# Choosing the cell size for a magnetic spiral

In some magnets the atomic compass needles form a spiral, each turned slightly from the last. One energy, called exchange, resists the turning. Another, the antisymmetric energy, rewards turning in one sense, and the balance sets the length of a full turn. A computer simulation divides the magnet into small cubes with one needle each, and large cubes upset that balance. Suppose the spiral should settle at 10 nm per turn, and you want that length right to within 3%. How large may the cubes be?

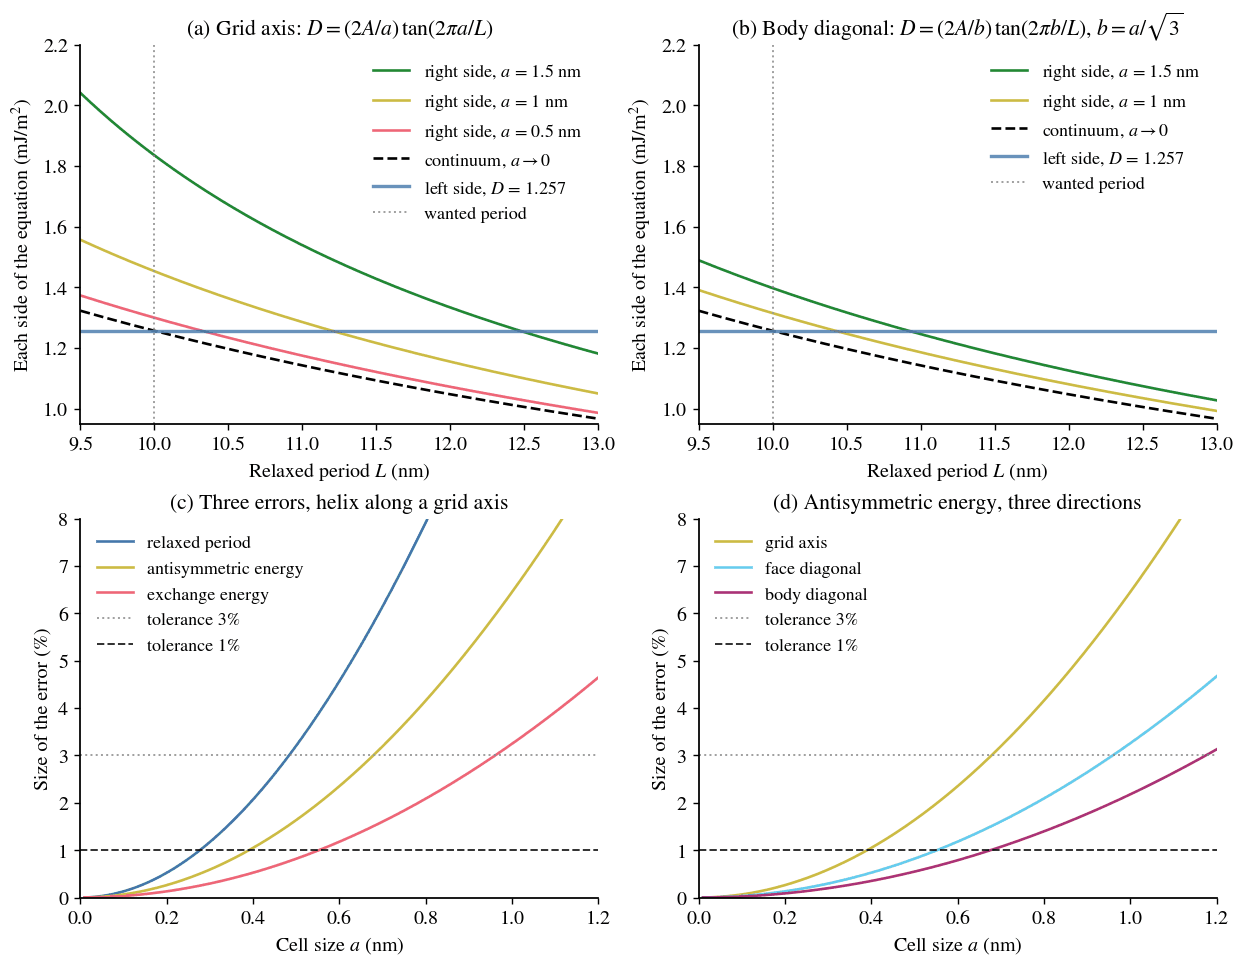

Start in panel (c), which follows from formulas for a perfectly even spiral along an edge of the cubes. Find where the blue curve meets the dotted 3% line. The crossing lies just short of 0.5 nm, so that convenient round number narrowly fails. **Choose 0.45 nm**, which leaves a little room.

Checking the energies alone would have led to a different choice. The yellow curve stays within 3% up to nearly 0.7 nm. Go straight up from its crossing to the blue curve, and you find the error in length that such cubes would bring.

The length is the more delicate quantity because it depends on what a little *extra* turning costs and gains. The simulation underestimates the reward for turning, and the shortfall grows as the turn from cube to cube gets larger. The extra gain is therefore hit harder than the total, and the spiral settles too long. Panel (a) shows this: the level blue line meets each solid curve at the length the spiral adopts, always to the right of the wanted 10 nm.

The choice carries over to other spirals, because only the number of cubes per turn matters. Here it is $10/0.45\approx22$. A spiral of 18 nm, roughly that of the magnet MnSi, can use cubes of $0.45\times1.8=0.81$ nm.

Direction matters too. Compare the green curves in panels (a) and (b): the same cubes stretch the spiral far less when it runs from corner to opposite corner of a cube. If yours is sure to lie that way, cubes $\sqrt3$ times larger, about 0.78 nm, give the same error in length. If the direction is unknown, keep 0.45 nm.

Accuracy has its price. Compared with 1 nm cubes, the same volume needs $(1/0.45)^3\approx11$ times as many. Tightening the limit from 3% to 1% shrinks the largest allowed cube by a factor of about $\sqrt3$, which means some five times more cubes again.

Finally, give the spiral free ends. In a box that repeats every 10 nm, a spiral held to one turn cannot change its length, and even poor cubes will seem to give the right answer.